\section*{Darlington loss in an n-well diode string: finding the gain from string voltages}

\subsection*{The string model}

Consider an electrostatic-discharge clamp made of $m$ identical p$^+$/n-well diodes in series, each well tied to the anode of the next diode. A current $I$ enters the first anode, whose potential is $V_m$. The last well and the p substrate are grounded. Each diode is then a vertical pnp transistor, with the anode as emitter, the well as base and the substrate as collector, and no collector junction is forward biased.

The model has these premises. All transistors share one temperature $T$ and one constant gain $\beta=I_C/I_B$, the ratio of collector to base current. There is no series resistance and no collector leakage. The emitter current follows $I_E=I_S[\exp(V_{EB}/U)-1]$ with unit ideality, where $V_{EB}$ is the emitter--base voltage, $I_S$ the emitter saturation current and $U=k_BT/q$ the thermal voltage. We take $I_E\gg I_S$ and write $V_{EB}=U\ln(I_E/I_S)$. Since $\ln(1+x)<x$ for $x>0$, this lowers each junction voltage by less than $UI_S/I_E$.

Each stage passes its base current, $I_E/(\beta+1)$, to the next emitter and loses the rest to the substrate. Stage $j$ therefore has
\begin{equation}
I_{E,j}=\frac{I}{(\beta+1)^{j-1}},\qquad
V_{EB,j}=V_1(I)-(j-1)\,U\ln(\beta+1),
\end{equation}
where $V_1(I)=U\ln(I/I_S)$ is the voltage of a single diode at the full input current. Summing over $j=1,\dots,m$ gives
\begin{equation}\label{eq:string}
V_m=mV_1(I)-\frac{m(m-1)}{2}\,\frac{k_BT}{q}\ln(\beta+1).
\end{equation}
The second term is the Darlington loss. With the abbreviations
\begin{equation}
g_m=\frac{m(m-1)}{2},\qquad \lambda=\ln(\beta+1),\qquad D=U\lambda,
\end{equation}
it equals $g_mD$. One more diode adds $V_{m+1}-V_m=V_1-mD$, so each added diode contributes $D$ less than the one before it.

\subsection*{The data}

Six test strings, $m=1,\dots,6$, of a model low-gain deep-well process are driven at $I_a=1\,\mu$A and $I_b=100\,\mu$A. The readings $V_m^a$ and $V_m^b$ below were made for this exercise and rounded to the millivolt. Their errors, rounding included, are treated as independent and Gaussian, with zero mean and standard deviation $\sigma=1$ mV. The currents are taken as error-free. The task is to find $\beta$, $T$ and $I_S$ with their uncertainties.

\begin{center}
\begin{tabular}{ccccc}
\hline
$m$ & $V_m^a$ (V) & $V_m^b$ (V) & mean $\bar V_m$ (V) & difference $W_m$ (V)\\
\hline
1 & 0.648 & 0.768 & 0.7080 & 0.120\\
2 & 1.274 & 1.518 & 1.3960 & 0.244\\
3 & 1.884 & 2.246 & 2.0650 & 0.362\\
4 & 2.474 & 2.957 & 2.7155 & 0.483\\
5 & 3.042 & 3.649 & 3.3455 & 0.607\\
6 & 3.592 & 4.318 & 3.9550 & 0.726\\
\hline
\end{tabular}
\end{center}

\subsection*{Inverting the model}

At a single current, Eq.~\eqref{eq:string} contains the three unknowns in two combinations, $V_1$ and $D$, so a higher gain cannot be told from a higher temperature. The second current separates them. Define $I_0=\sqrt{I_aI_b}$, $L=\ln(I_b/I_a)$ and $A=V_1(I_0)$. The means and differences in the table then obey
\begin{equation}\label{eq:split}
\bar V_m=\frac{V_m^a+V_m^b}{2}=mA-g_mD,\qquad
W_m=V_m^b-V_m^a=mLU,
\end{equation}
which is linear in $A$, $D$ and $U$.

We minimise the sum of the twelve squared residuals. For each string the residuals $r_a$ and $r_b$ satisfy
\begin{equation}
r_a^2+r_b^2=2\left(\frac{r_a+r_b}{2}\right)^2+\frac{(r_b-r_a)^2}{2},
\end{equation}
so the means and the differences can be fitted separately. With sums over $m=1,\dots,6$, let
\begin{equation}
S_1=\sum m^2=91,\qquad S_2=\sum mg_m=175,\qquad S_3=\sum g_m^2=371,
\end{equation}
and $\Delta=S_1S_3-S_2^2=3136$. The normal equations for the means are $S_1A-S_2D=\sum m\bar V_m$ and $S_2A-S_3D=\sum g_m\bar V_m$. Their solution, together with the fit of the differences, is
\begin{equation}\label{eq:fit}
A=\sum\frac{S_3m-S_2g_m}{\Delta}\,\bar V_m,\quad
D=\sum\frac{S_2m-S_1g_m}{\Delta}\,\bar V_m,\quad
U=\frac{\sum mW_m}{LS_1}.
\end{equation}
The data give $A=707.97$ mV, $D=19.49$ mV and $U=26.289$ mV. The physical parameters follow from
\begin{equation}\label{eq:par}
\beta=e^{D/U}-1,\qquad T=\frac{qU}{k_B},\qquad I_S=I_0\,e^{-A/U}.
\end{equation}

The sum of squared residuals divided by $\sigma^2$ is $\chi^2=7.8$. Twelve readings and three parameters leave nine degrees of freedom, for which $\chi^2$ has mean 9 and standard deviation $\sqrt{18}$. The fit is thus consistent with the stated errors.

Compared with a string that has $\beta=0$ and the same $I_S$ and $T$, whose voltage per diode $V_m/m$ does not depend on $m$, the readings at $I_a=1\,\mu$A and $I_b=100\,\mu$A fall steadily as diodes are added. The plot shows them following the two parallel lines of the fit, which drop by $D/2=9.7$ mV per added diode and lie $LU=121.1$ mV apart. The separation fixes the temperature, and the ratio of the slope to the separation fixes the gain.

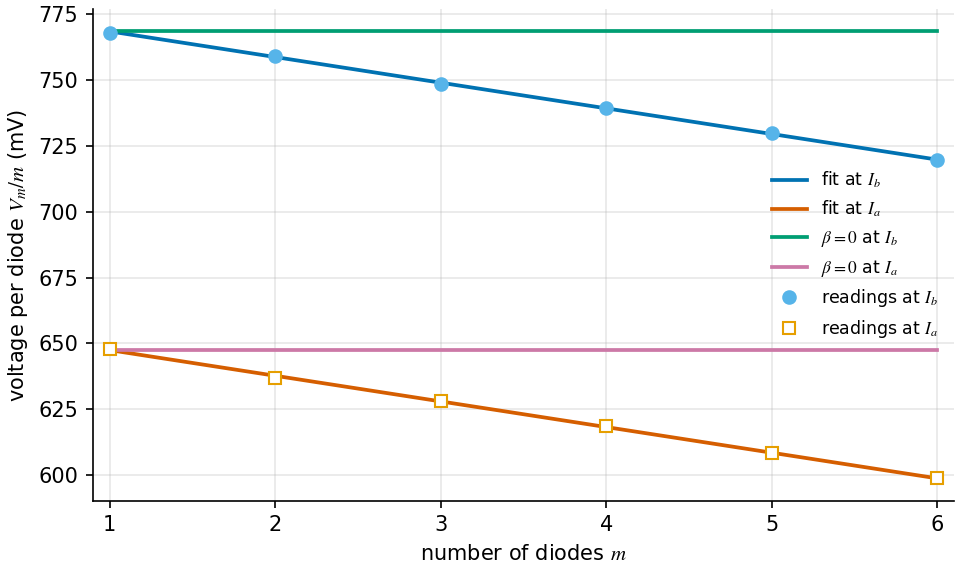

\subsection*{Random errors}

Each mean has variance $\sigma^2/2$ and each difference $2\sigma^2$. They are uncorrelated, because the two readings have equal variance. Hence $U$ is uncorrelated with $A$ and $D$. The estimates in Eq.~\eqref{eq:fit} are weighted sums, and summing the squares and products of their weights gives
\begin{equation}\label{eq:var}
\sigma_A^2=\frac{\sigma^2S_3}{2\Delta},\quad
\sigma_D^2=\frac{\sigma^2S_1}{2\Delta},\quad
C_{AD}=\frac{\sigma^2S_2}{2\Delta},\quad
\sigma_U^2=\frac{2\sigma^2}{L^2S_1},
\end{equation}
where $C_{AD}$ is the covariance of $A$ and $D$. Numerically, $\sigma_A=0.24$ mV, $\sigma_D=0.12$ mV and $\sigma_U=0.032$ mV. The correlation coefficient $C_{AD}/(\sigma_A\sigma_D)$ is $0.95$: in Eq.~\eqref{eq:split}, a larger diode voltage is largely offset by a larger loss.

To first order in the errors, Eq.~\eqref{eq:par} gives
\begin{equation}\label{eq:diff}
\delta\beta=\frac{\beta+1}{U}\,(\delta D-\lambda\,\delta U),\qquad
\frac{\delta I_S}{I_S}=-\frac{1}{U}\left(\delta A-\frac{A}{U}\,\delta U\right).
\end{equation}
The two terms in each bracket are uncorrelated, so
\begin{equation}
\sigma_\beta=\frac{\beta+1}{U}\sqrt{\sigma_D^2+\lambda^2\sigma_U^2},\qquad
\frac{\sigma_{I_S}}{I_S}=\frac{1}{U}\sqrt{\sigma_A^2+\frac{A^2}{U^2}\,\sigma_U^2},
\end{equation}
and $\sigma_T=q\sigma_U/k_B$. With uncertainties of one standard deviation, the model's parameters are
\begin{equation}
\beta=1.099\pm0.010,\qquad
T=(305.1\pm0.4)\ \mathrm{K},\qquad
I_S=2.02 \times 10^{-17}\ \mathrm{A},
\end{equation}
with a relative uncertainty of 3.4\,\% in $I_S$. The error of $D$ supplies 96\,\% of the variance of $\beta$. The error of $I_S$ comes mainly from $U$, whose error is multiplied by $A/U=26.9$.

The readings were generated from the assumed values $\beta=1.1$, $T=305$ K and $I_S=2 \times 10^{-17}$ A, with scatter added before rounding. Each estimate lies within one standard deviation of its generating value.

The premise $I_E\gg I_S$ can now be checked. The smallest emitter current in the data is $I_a/(\beta+1)^5=24.6$ nA. Six times $UI_S$ divided by this current, $1.3 \times 10^{-10}$ V, bounds the voltage omitted from any string, and it lies far below $\sigma$.

\subsection*{Systematic errors}

An error shared by the readings is not covered by Eq.~\eqref{eq:var}, but it passes through the same weights. We take three cases.

\emph{Voltmeter scale.} A common factor on all readings multiplies $A$, $D$ and $U$ alike. It cancels from $\beta$ and $I_S$, and it multiplies the inferred $T$.

\emph{Voltmeter offset.} A constant $c$ added to all readings leaves the differences, and hence $U$, unchanged. The weights of $D$ sum to $5/32$, so Eq.~\eqref{eq:diff} gives
\begin{equation}
\delta\beta=\frac{5}{32}\,\frac{(\beta+1)\,c}{U}.
\end{equation}
An assumed offset of 2 mV raises $\beta$ by 0.025, which exceeds $\sigma_\beta$.

\emph{Lead resistance.} A resistance $R$ ahead of the first anode adds $R(I_a+I_b)/2$ to every mean and $R(I_b-I_a)$ to every difference. Since $\sum m/S_1=3/13$,
\begin{equation}
\delta D=\frac{5}{32}\,\frac{R(I_a+I_b)}{2},\qquad
\delta U=\frac{3}{13}\,\frac{R(I_b-I_a)}{L}.
\end{equation}
These shifts enter Eq.~\eqref{eq:diff} with opposite signs and partly cancel. An assumed $R=10\ \Omega$ raises $\beta$ by 0.0034, which is less than $\sigma_\beta$.

\subsection*{Consequences for the clamp}

At $I_0=10\,\mu$A the first diode contributes 708 mV and the sixth 611 mV. The six-diode string loses $15D=292$ mV in all.

For a string held at a supply voltage $V$, solving Eq.~\eqref{eq:string} for the current gives
\begin{equation}\label{eq:leak}
I=I_0e^{y},\qquad y=\frac{V-mA+g_mD}{mU}.
\end{equation}
The loss term multiplies this standby current by $(\beta+1)^{(m-1)/2}$ relative to a string with $\beta=0$ and the same $I_S$ and $T$. For $m=6$ the factor is 6.4, and at $V=3.3$ V the model draws 157 nA. The last emitter then carries 3.9 nA, still far above $I_S$.

Differentiating Eq.~\eqref{eq:leak} gives $\delta y=-(m\,\delta A-g_m\,\delta D)/(mU)-y\,\delta U/U$, so to first order
\begin{equation}
\left(\frac{\sigma_I}{I}\right)^2=
\frac{m^2\sigma_A^2-2mg_mC_{AD}+g_m^2\sigma_D^2}{m^2U^2}+\frac{y^2\sigma_U^2}{U^2}.
\end{equation}
The random uncertainty of the standby current is 0.64\,\%. Omitting $C_{AD}$ would give 1.6\,\%, more than twice as much, so the covariance has to accompany the fitted parameters when they are used to predict leakage.